# Margin comments on the collimation filter of a proximity image

**The statement under comment.** A mask of period $p$ is printed across a gap $g$ by an incoherent source. The image is the point-source Fresnel image convolved with the source's angular profile, whose angle axis is stretched by $g$ into a length. If the source is a uniform strip of full angle $A$, harmonic $m$ of the image intensity is multiplied by

$$H_m=\frac{\sin(\pi mAg/p)}{\pi mAg/p},\qquad H_0=1 .$$

## 1. What is being assumed

The comments below use these premises.

* **Field.** The light is a scalar field of wavelength $\lambda$, with $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. It travels towards $+z$. Both $\lambda$ and all angles are measured inside the gap. Waves reflected from the resist are left out, and the image is the squared modulus of the forward field at $z=g$.
* **Mask.** The mask lies at $z=0$ and multiplies the incident field by $t(x)$, whatever the direction of incidence. Its lines run along $y$, and
$$t(x)=\sum_n t_n e^{2\pi i n x/p}$$
has finitely many terms. Sums may therefore be exchanged freely with integrals.
* **Source.** Each source point sends a plane wave onto the mask. Different source points are mutually incoherent.
* **Propagation.** All transverse wavenumbers $k_x$ are small enough compared with $k$ for the Fresnel form $\sqrt{k^2-k_x^2}\to k-k_x^2/(2k)$ to be used in the phase.

The symbol $\theta$ stands for $k_x/k$ of the incident wave. This is the sine of the angle of incidence, which the small-angle premise identifies with the angle in radians. A positive $\theta$ means a wave travelling towards $+x$.

## 2. "Each source point prints the same image, displaced"

This is the step on which everything rests, so it deserves its algebra. A source point at $\theta$, with unit amplitude, produces just behind the mask

$$U_\theta(x,0)=e^{ik\theta x}\sum_n t_n e^{2\pi i n x/p}.$$

Order $n$ is thus a plane wave with $k_x=k\theta+2\pi n/p$. Crossing the gap multiplies it by $e^{ikg}e^{-igk_x^2/(2k)}$. Expanding the square gives three terms:

$$\frac{g}{2k}\left(k\theta+\frac{2\pi n}{p}\right)^2=\frac{kg\theta^2}{2}+\frac{2\pi n\,g\theta}{p}+\frac{\pi\lambda g n^2}{p^2}.$$

Each term has its own role.

* The first does not depend on $n$. It is a phase common to all orders.
* The second is linear in $n$. It combines with $2\pi nx/p$ to give $2\pi n(x-g\theta)/p$, which is a displacement.
* The third does not depend on $\theta$. It is the diffraction phase that a point source on the axis would also give.

Collecting them,

$$U_\theta(x,g)=e^{ikg}\,e^{ik\theta x-ikg\theta^2/2}\;u_0(x-g\theta),$$

$$u_0(X)=\sum_n t_n\,e^{-i\pi\lambda g n^2/p^2}\,e^{2\pi i nX/p}.$$

The factors in front of $u_0$ have modulus one. With $I_0(x)=|u_0(x)|^2$ for the point source on the axis, the intensity from the tilted source point is

$$I_\theta(x)=I_0(x-g\theta).$$

The field itself is not merely displaced, because it keeps the tilt factor $e^{ik\theta x}$. The intensity is.

## 3. "The source is incoherent, so intensities add"

Let the source emit the plane waves with random amplitudes $a(\theta)$. Mutual incoherence means that the averages obey

$$\langle a(\theta)a^*(\theta')\rangle=S(\theta)\,\delta(\theta-\theta'),\qquad S\ge 0,\qquad \int S(\theta)\,d\theta=1 .$$

The last condition fixes the unit of intensity: without a mask the mean intensity is 1. The total field is $\int a(\theta)U_\theta\,d\theta$, and its mean squared modulus is

$$I(x)=\iint\langle a(\theta)a^*(\theta')\rangle\,U_\theta U_{\theta'}^*\,d\theta\,d\theta'=\int S(\theta)\,I_0(x-g\theta)\,d\theta .$$

The delta function has removed every cross term between different source points. Cross terms between different diffraction orders of the same source point remain. They are contained in $I_0$ and form the fringes.

## 4. "Convolved with the source profile scaled by the gap"

The integral in comment 3 runs over an angle, while a convolution of images runs over a length. Put $\xi=g\theta$, so that $d\theta=d\xi/g$:

$$I(x)=\int B(\xi)\,I_0(x-\xi)\,d\xi,\qquad B(\xi)=\frac1g\,S\!\left(\frac{\xi}{g}\right).$$

The factor $1/g$ belongs to the scaling. It keeps $\int B\,d\xi=1$, so that widening the gap spreads the blur without adding light. A source of full angle $A$ gives a blur of full width $Ag$.

## 5. Where the other dimension of the source went

A real strip also extends along $y$. Let a source point have the second direction component $\eta=k_y/k$. The Fresnel phase then gains $-kg\eta^2/2$, and the field gains the factor $e^{ik\eta y}$. Both are the same for every order $n$, because the mask does not diffract along $y$. They have modulus one and drop out of $I_\theta$.

A source density $S_2(\theta,\eta)$ therefore enters through

$$S(\theta)=\int S_2(\theta,\eta)\,d\eta .$$

For a uniform rectangular strip with edges parallel to the mask lines, the range of $\eta$ is the same at every $\theta$. Hence $S$ is constant across the strip:

$$S(\theta)=\frac1A\quad\text{for } |\theta|\le\frac A2,\qquad S(\theta)=0\quad\text{otherwise}.$$

## 6. "Harmonic $m$" means a harmonic of the intensity

Write the two intensities as

$$I_0(x)=\sum_m c_m e^{2\pi i m x/p},\qquad I(x)=\sum_m C_m e^{2\pi i m x/p}.$$

Multiplying $u_0$ by its conjugate and collecting the pairs of orders whose difference is $m$ gives

$$c_m=\sum_n t_{n+m}t_n^*\,\exp\!\left[-\frac{i\pi\lambda g}{p^2}\,m(2n+m)\right],$$

because $(n+m)^2-n^2=m(2n+m)$.

The index $m$ is thus a difference between two diffraction orders, and several pairs can contribute to one harmonic. A single filter factor for all of them needs a reason. By comment 2, tilting the source to $\theta$ changes the relative phase of orders $n+m$ and $n$ by

$$-\frac{2\pi(n+m)g\theta}{p}+\frac{2\pi n g\theta}{p}=-\frac{2\pi m g\theta}{p}.$$

The index $n$ has cancelled. All pairs that feed harmonic $m$ turn together, so averaging over the source multiplies their sum by one common number.

## 7. The integral for the strip

Insert the series of $I_0$ into the result of comment 3:

$$I(x)=\sum_m c_m e^{2\pi i m x/p}\int S(\theta)\,e^{-2\pi i m g\theta/p}\,d\theta .$$

Comparing coefficients gives $C_m=H_m c_m$ with

$$H_m=\int S(\theta)\,e^{-2\pi i m g\theta/p}\,d\theta .$$

This holds for any profile $S$. For the uniform strip and $m\neq0$, set $q=2\pi m g/p$:

$$H_m=\frac1A\int_{-A/2}^{A/2}e^{-iq\theta}\,d\theta=\frac{e^{iqA/2}-e^{-iqA/2}}{iqA}=\frac{\sin(qA/2)}{qA/2}=\frac{\sin(\pi mAg/p)}{\pi mAg/p}.$$

For $m=0$ the integrand is 1 and $H_0=1$. The mean intensity is untouched: the blur moves light within a period and removes none.

## 8. Two slips with the angle

**Full angle and half angle.** The argument $\pi mAg/p$ contains the full angle. If the source is described by its half angle $\alpha=A/2$, the same argument reads $2\pi m\alpha g/p$.

**A strip that is off the axis.** Let the strip be centred on $\theta_c$. Substituting $\theta=\theta_c+\theta'$ in the integral for $H_m$ gives

$$H_m=e^{-2\pi i m g\theta_c/p}\;\frac{\sin(\pi mAg/p)}{\pi mAg/p}.$$

The phase factor is a displacement of the whole image by $g\theta_c$. The moduli of the harmonics do not change. A pointing error thus shifts the print, and a finite source angle blurs it.

## 9. Zeros and reversed harmonics

The factor $H_m$ vanishes when $mAg/p$ is a nonzero integer. The blur width $Ag$ then holds a whole number of periods $p/m$ of that harmonic, and the average of a sinusoid over whole periods is zero. At $Ag=p$ this happens for every $m\ge1$ at once, leaving a uniform image.

For $1<mAg/p<2$ the sine is negative while its argument is positive, so $H_m<0$. The harmonic returns with opposite sign, which is a displacement by half of its own period $p/m$.

The plot below shows $H_m$ for the first three harmonics against the blur width in mask periods, $Ag/p$, for a uniform strip centred on the axis. The higher the harmonic, the sooner it reaches its first zero, at $Ag/p=1/m$, and turns negative beyond it. At $Ag/p=1$ all three curves pass through zero together.

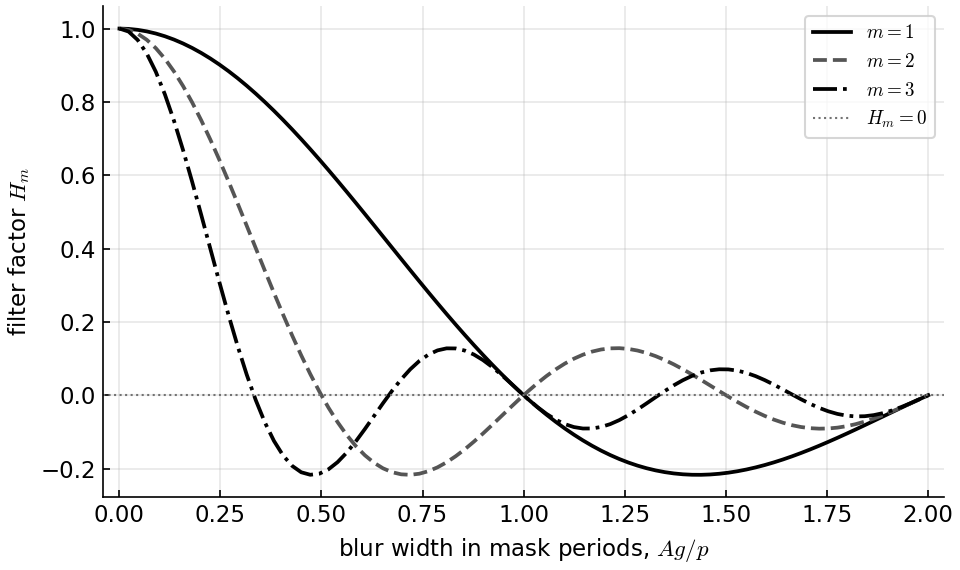

## 10. How much angle a given loss allows

A bound for small angles follows without expanding the sine. The strip is symmetric about $\theta=0$, so the odd part of the exponential averages to zero and

$$H_m=\langle\cos q\theta\rangle,\qquad q=\frac{2\pi mg}{p},$$

where the brackets are the average over the strip. Since $\cos u\ge1-u^2/2$ for real $u$, and

$$\langle\theta^2\rangle=\frac1A\int_{-A/2}^{A/2}\theta^2\,d\theta=\frac{A^2}{12},$$

it follows that

$$1-H_m\le\frac{q^2A^2}{24}=\frac16\left(\frac{\pi mAg}{p}\right)^2 .$$

To keep the fractional loss of harmonic $m$ at or below $\varepsilon$, it is therefore sufficient that

$$A\le\frac{p}{\pi m g}\sqrt{6\varepsilon}.$$

The bound grows as the square of $m$, of $g$ and of $A$.

## 11. Why the wavelength is missing from the filter

The wavelength appears in $c_m$ but not in $H_m$. A view from the mask plane shows how it cancels. Define the separation

$$\Delta_m=\frac{\lambda g m}{p}.$$

Then the point-source harmonic can be written as

$$c_m=\frac1p\int_0^p t\!\left(x-\frac{\Delta_m}{2}\right)t^*\!\left(x+\frac{\Delta_m}{2}\right)e^{-2\pi i m x/p}\,dx .$$

To verify this, insert the Fourier series of $t$. The integral selects the pairs of orders $(n+m,n)$, and the two displacements give each pair the factor $e^{-i\pi(2n+m)\Delta_m/p}$. With the stated $\Delta_m$ this is the phase factor in comment 6.

So harmonic $m$ is built from pairs of mask points at the one separation $\Delta_m$. Tilting the illumination by $\theta$ multiplies the product for such a pair by

$$e^{ik\theta(x-\Delta_m/2)}\,e^{-ik\theta(x+\Delta_m/2)}=e^{-ik\theta\Delta_m}=e^{-2\pi i m g\theta/p}.$$

Averaging over the source gives

$$H_m=\int S(\theta)\,e^{-ik\theta\Delta_m}\,d\theta ,$$

which is the degree of coherence of the illumination between two mask points a distance $\Delta_m$ apart. A longer wavelength increases this separation in proportion to $\lambda$. It also stretches the coherence function in proportion to $\lambda$, since $\theta$ and $\Delta_m$ enter through $k\theta\Delta_m$. The two changes cancel.

For the strip, the first zero of coherence lies at the separation $\lambda/A$. Setting $\Delta_m=\lambda/A$ returns $mAg/p=1$, the first zero of comment 9.

## 12. What the Fresnel premise contributes

The common displacement in comment 2 came from a quadratic phase. With the unexpanded square root the phase is no longer quadratic, and the pairs of orders need not turn together. A mask with three orders lets this be checked in closed form. Take

$$t(x)=\frac12\left[1+\cos\frac{2\pi x}{p}\right],\qquad t_0=\frac12,\quad t_{\pm1}=\frac14 .$$

In the Fresnel form, with $\varphi=\pi\lambda g/p^2$, the sum in comment 6 gives $c_0=3/8$, $c_{\pm1}=\tfrac14\cos\varphi$ and $c_{\pm2}=\tfrac1{16}$. The filtered image is

$$I(x)=\frac38+\frac{H_1\cos\varphi}{2}\cos\frac{2\pi x}{p}+\frac{H_2}{8}\cos\frac{4\pi x}{p}.$$

Now keep the square root, with source directions in the $xz$ plane and $r=\lambda/p$. The relative phases of the order pairs $(1,0)$ and $(1,-1)$ are

$$\psi(\theta)=kg\left[\sqrt{1-(\theta+r)^2}-\sqrt{1-\theta^2}\right],$$

$$\chi(\theta)=kg\left[\sqrt{1-(\theta+r)^2}-\sqrt{1-(\theta-r)^2}\right].$$

The pair $(0,-1)$ has the phase $-\psi(-\theta)$. Averaged over a symmetric source, it is the complex conjugate of the pair $(1,0)$. Hence

$$C_1=\tfrac14\langle\cos\psi\rangle,\qquad C_2=\tfrac1{16}\langle\cos\chi\rangle ,$$

where the second result uses that $\chi$ is odd in $\theta$. Dividing by the point-source values at $\theta=0$ gives the filter factors without the Fresnel premise:

$$\widetilde H_1=\frac{\langle\cos\psi\rangle}{\cos\psi(0)},\qquad \widetilde H_2=\langle\cos\chi\rangle .$$

The first ratio requires $\cos\psi(0)\ne0$.

## 13. Numerical illustration

Let the period be 1 µm, the wavelength in the gap 248 nm, the gap 5 µm and the full source angle 10 mrad. The mask is the three-order model of comment 12.

The blur width is $Ag=$ 50 nm, so $Ag/p=$ 0.0500. The filter factors follow:

| Harmonic | $H_m$ (Fresnel) | $\widetilde H_m$ (square root kept) |
|---|---|---|
| $m=1$ | 0.99589 | 0.99557 |
| $m=2$ | 0.98363 | 0.98256 |

The first harmonic loses 0.411 percent of its amplitude and the second 1.64 percent. The first harmonic would vanish at a full angle $p/g$ of 200 mrad.

The diffraction phase is $\varphi=$ 3.896 rad, with $\cos\varphi=$ −0.7290. The negative sign reverses the first harmonic already for a point source. The filtered Fresnel image has intensity 0.135 at $x=0$, where the mask transmits most, and 0.861 at $x=p/2$, where it transmits nothing. The second harmonic cancels in the difference between these points, which equals $-H_1\cos\varphi=$ 0.7260. For a point source the difference is 0.7290.

Keeping the square root replaces $\cos\varphi$ by $\cos\psi(0)=$ −0.6853. For the first harmonic of this model, the Fresnel premise therefore alters the point-source amplitude by a larger fraction than it alters the collimation filter.